\textbf{Student.} A deep pit should trap more acid than a shallow one. Why should its survival depend on the product of current density and depth, and not on depth itself?

\textbf{Lecturer.} Because steady diffusion fixes a concentration difference as flux times distance. Let me state the premises first.

\begin{itemize}
\item A metal wire of molar volume \(V_m\) has inert, insulating side walls and dissolves at its end face alone. The coordinate \(y\) runs from the mouth, \(y=0\), to the bottom, \(y=x\).
\item The whole current density \(i\), counted positive for dissolution, drives \(\mathrm{M}\to\mathrm{M}^{z+}+z\,\mathrm{e}^-\).
\item Species move by Fick's law with constant diffusion coefficients. The field term in the flux is left out. The solution is at rest and the profiles are steady.
\item The mouth holds the bulk composition: no dissolved metal, and hydrogen ion concentration \(h_b\).
\item Two reactions are fast enough to stay at equilibrium: \(\mathrm{M}^{z+}+\mathrm{H_2O}\rightleftharpoons\mathrm{MOH}^{(z-1)+}+\mathrm{H}^+\) and \(\mathrm{H_2O}\rightleftharpoons\mathrm{H}^++\mathrm{OH}^-\). Other complexes and solid hydroxide are left out.
\end{itemize}

Write \(m,q,h,w\) for the concentrations of \(\mathrm{M}^{z+}\), \(\mathrm{MOH}^{(z-1)+}\), \(\mathrm{H}^+\) and \(\mathrm{OH}^-\). Both metal species have diffusion coefficient \(D\); the other two have \(D_H\) and \(D_{OH}\). The equilibria, in concentrations, are
\begin{equation}
\frac{qh}{m}=K,\qquad hw=K_w .
\label{eq:equil}
\end{equation}

\textbf{Student.} Hydrolysis consumes \(\mathrm{M}^{z+}\) all along the pit. Its flux is not constant, so your flux-times-distance argument fails.

\textbf{Lecturer.} It fails for \(\mathrm{M}^{z+}\) taken alone. Let \(r_1\) and \(r_2\) be the net local rates of hydrolysis and water dissociation. The steady balances are
\begin{equation}
Dm''=r_1,\quad Dq''=-r_1,\quad D_Hh''=-r_1-r_2,\quad D_{OH}w''=-r_2 ,
\end{equation}
with primes for derivatives in \(y\). Two combinations are free of the rates:
\begin{equation}
\left[D(m+q)\right]''=0,\qquad \left[D_Hh-D_{OH}w-Dq\right]''=0 .
\label{eq:conserved}
\end{equation}
So each bracket has a constant slope, which the bottom sets. By Faraday's law, dissolution supplies metal at the rate \(i/(zF)\) per area. It supplies no \(\mathrm{H}^+\), \(\mathrm{OH}^-\) or \(\mathrm{MOH}^{(z-1)+}\), and the two reactions leave the second combination unchanged even if they run at the bottom surface. The slopes are therefore \(i/(zF)\) and zero.

Integrate the first from the mouth, where \(m+q=0\). The total dissolved metal at the bottom is
\begin{equation}
C\equiv (m+q)_{y=x}=\frac{ix}{zFD}.
\label{eq:total}
\end{equation}
The second bracket keeps its mouth value, where \(q=0\) and \(w=K_w/h_b\). At the bottom this gives
\begin{equation}
D_H(h-h_b)+D_{OH}K_w\left(\frac1{h_b}-\frac1h\right)=Dq .
\label{eq:proton}
\end{equation}

\textbf{Student.} That is still several unknowns. Where does the chemistry lose its separate dependence on \(x\)?

\textbf{Lecturer.} Equations (\ref{eq:equil}), (\ref{eq:total}) and (\ref{eq:proton}) are four algebraic equations for the four bottom concentrations. Current density and depth enter them through \(ix\) alone. To solve them, put \(m=qh/K\) into \(m+q=C\), so that \(q=KC/(K+h)\). Equation (\ref{eq:proton}) then becomes
\begin{equation}
\frac{ix}{zF}=DC=\left(1+\frac hK\right)\left[D_H(h-h_b)+D_{OH}K_w\left(\frac1{h_b}-\frac1h\right)\right].
\label{eq:map}
\end{equation}

\textbf{Student.} An equation like that could have several roots. Then one value of \(ix\) would allow several acidities.

\textbf{Lecturer.} Check the signs. For \(h<h_b\) the square bracket is negative, which would need negative dissolved metal. For \(h\ge h_b\) the bracket starts at zero and increases with \(h\), and the factor in front is positive and increases too. The right side thus rises strictly from zero without bound. Each \(ix\ge0\) gives one \(h\), and a larger \(ix\) gives a more acid bottom.

\textbf{Student.} Acid is not yet growth.

\textbf{Lecturer.} Growth needs one more premise: the bottom stays active if \(h\ge h_c\), with \(h_c>h_b\), and passivates otherwise. Since \(h\) rises strictly with \(ix\), this is the same as
\begin{equation}
ix\ge S_c=zF\left(1+\frac{h_c}{K}\right)\left[D_H(h_c-h_b)+D_{OH}K_w\left(\frac1{h_b}-\frac1{h_c}\right)\right].
\label{eq:critical}
\end{equation}
This \(S_c\) is the critical pit stability product. It belongs to a given metal, bulk solution and threshold \(h_c\). A shallow pit can meet it, but needs a current density of at least \(S_c/x\).

\textbf{Student.} Then I raise the potential and make \(ix\) as large as I like.

\textbf{Lecturer.} Not once a salt precipitates. Suppose a thin salt film of constant thickness covers the bottom and holds the total dissolved metal beside it at \(C_{sat}\). Its metal content is constant, so metal diffuses away as fast as it dissolves. Equation (\ref{eq:total}) with \(C=C_{sat}\) gives the limiting current density \(i_L\):
\begin{equation}
i_Lx=zFDC_{sat}.
\label{eq:limit}
\end{equation}
The potential does not appear. The covered bottom stays active if \(zFDC_{sat}\ge S_c\).

Faraday's law turns the current into a rate of deepening:
\begin{equation}
\frac{dx}{dt}=\frac{i_LV_m}{zF}=\frac{DC_{sat}V_m}{x}.
\end{equation}
Multiply by \(2x\) and integrate from depth \(x_0\) at \(t=0\), when the film is already in place:
\begin{equation}
x^2=x_0^2+2DC_{sat}V_mt .
\label{eq:growth}
\end{equation}

\textbf{Student.} You used a steady profile in a solution at rest, yet the bottom recedes and solution must follow it in. That contradicts your premises.

\textbf{Lecturer.} For the film-covered stage we can drop both premises and see what changes. Let incompressible solution fill the vacated space, with dissolved metal adding no volume. It then moves inward at the uniform speed \(\dot x=dx/dt\), and the total metal concentration \(c(y,t)\) obeys
\begin{equation}
\frac{\partial c}{\partial t}+\dot x\frac{\partial c}{\partial y}=D\frac{\partial^2c}{\partial y^2}.
\end{equation}
Try \(c=C_{sat}\,g(\eta)\) with \(\eta=y/x(t)\) and \(x\dot x=pD\), where \(p\) is constant. The equation reduces to
\begin{equation}
g''=p(1-\eta)g',\qquad g(0)=0,\quad g(1)=1,
\end{equation}
with primes now for derivatives in \(\eta\). One integration gives \(g'\propto e^{-p(1-\eta)^2/2}\). The boundary values fix the factor, so
\begin{equation}
g'(1)=\left[\int_0^1e^{-ps^2/2}\,ds\right]^{-1}.
\end{equation}
The solution moves with the bottom, so metal leaves the bottom by diffusion alone, and \(\dot x/V_m=DC_{sat}g'(1)/x\). With \(\beta=C_{sat}V_m\) this becomes
\begin{equation}
p\int_0^1e^{-ps^2/2}\,ds=\beta .
\label{eq:p}
\end{equation}

\textbf{Student.} So the growth law has changed.

\textbf{Lecturer.} Its form survives: \(x^2=x_0^2+2pDt\), provided the initial profile is \(C_{sat}\,g(y/x_0)\). The coefficient changes from \(\beta\) to \(p\). Since \(1-ps^2/2\le e^{-ps^2/2}\le1\), equation (\ref{eq:p}) gives
\begin{equation}
p\left(1-\frac p6\right)\le\beta\le p .
\end{equation}
The left side of (\ref{eq:p}) equals \(\sqrt{\pi p/2}\;\mathrm{erf}\sqrt{p/2}\), which rises from zero with \(p\). Hence \(p\to0\) and \(p/\beta\to1\) as \(\beta\to0\). Equations (\ref{eq:limit}) and (\ref{eq:growth}) are the leading result for small \(C_{sat}V_m\).

\textbf{Student.} Put numbers in. Take a nickel wire that fills a through-hole in an insulating chip package, with one end facing a chloride solution of pH 7.

\textbf{Lecturer.} We treat it as a model wire, with assumed parameters throughout: \(z=\) 2, \(V_m=\) 6.6 \(\mathrm{cm^3/mol}\), and diffusion coefficients \(D=\) 1000, \(D_H=\) 9000 and \(D_{OH}=\) 5000 \(\mu\mathrm{m^2/s}\). With concentrations in mol/L, we also assume \(-\log_{10}K=\) 10 and \(-\log_{10}K_w=\) 14. The assumed threshold for activity is pH 5.5, with pH meaning \(-\log_{10}h\), and the assumed saturation concentration is \(C_{sat}=\) 4000 \(\mathrm{mol/m^3}\).

Equation (\ref{eq:critical}) gives \(S_c=\) 1.71 mA/cm, which corresponds to 887 \(\mathrm{mol/m^3}\) of dissolved metal at the bottom. Under the film, (\ref{eq:limit}) gives \(i_Lx=\) 7.72 mA/cm. This exceeds \(S_c\), so the covered bottom stays active.

\textbf{Student.} And the depth, if the film is in place at \(x_0=\) 50 \(\mu\mathrm{m}\) and I wait 600 s?

\textbf{Lecturer.} Equation (\ref{eq:growth}) gives \(x=\) 185 \(\mu\mathrm{m}\), while \(i_L\) falls from 1.54 to 0.418 \(\mathrm{A/cm^2}\). The moving bottom raises \(x^2-x_0^2\) by 0.44 percent, from (\ref{eq:p}) with \(\beta=\) 0.0264.

\textbf{Student.} So the falling current means that the pit is dying?

\textbf{Lecturer.} No: \(i_Lx\) has stayed constant. If you now lower the potential until the film dissolves, the steady pit at this depth remains active down to \(S_c/x=\) 0.0926 \(\mathrm{A/cm^2}\). Below that current density, the model bottom passivates.

How much current does a pit of given depth need to stay active, and how much does the salt film allow? The plot shows both limits, \(S_c/x\) and \(i_L\), against depth for our model wire, with the bulk solution at pH 7 and the threshold at pH 5.5. Both fall as \(1/x\), so \(i_L\) stays 4.5 times as large as the current density needed, however deep the pit becomes.

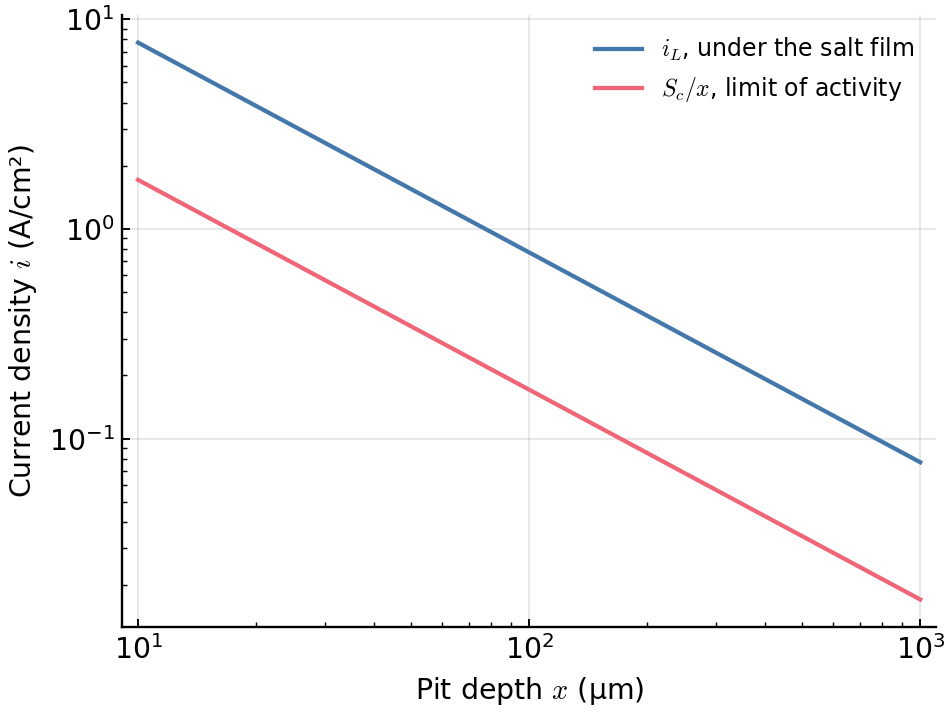

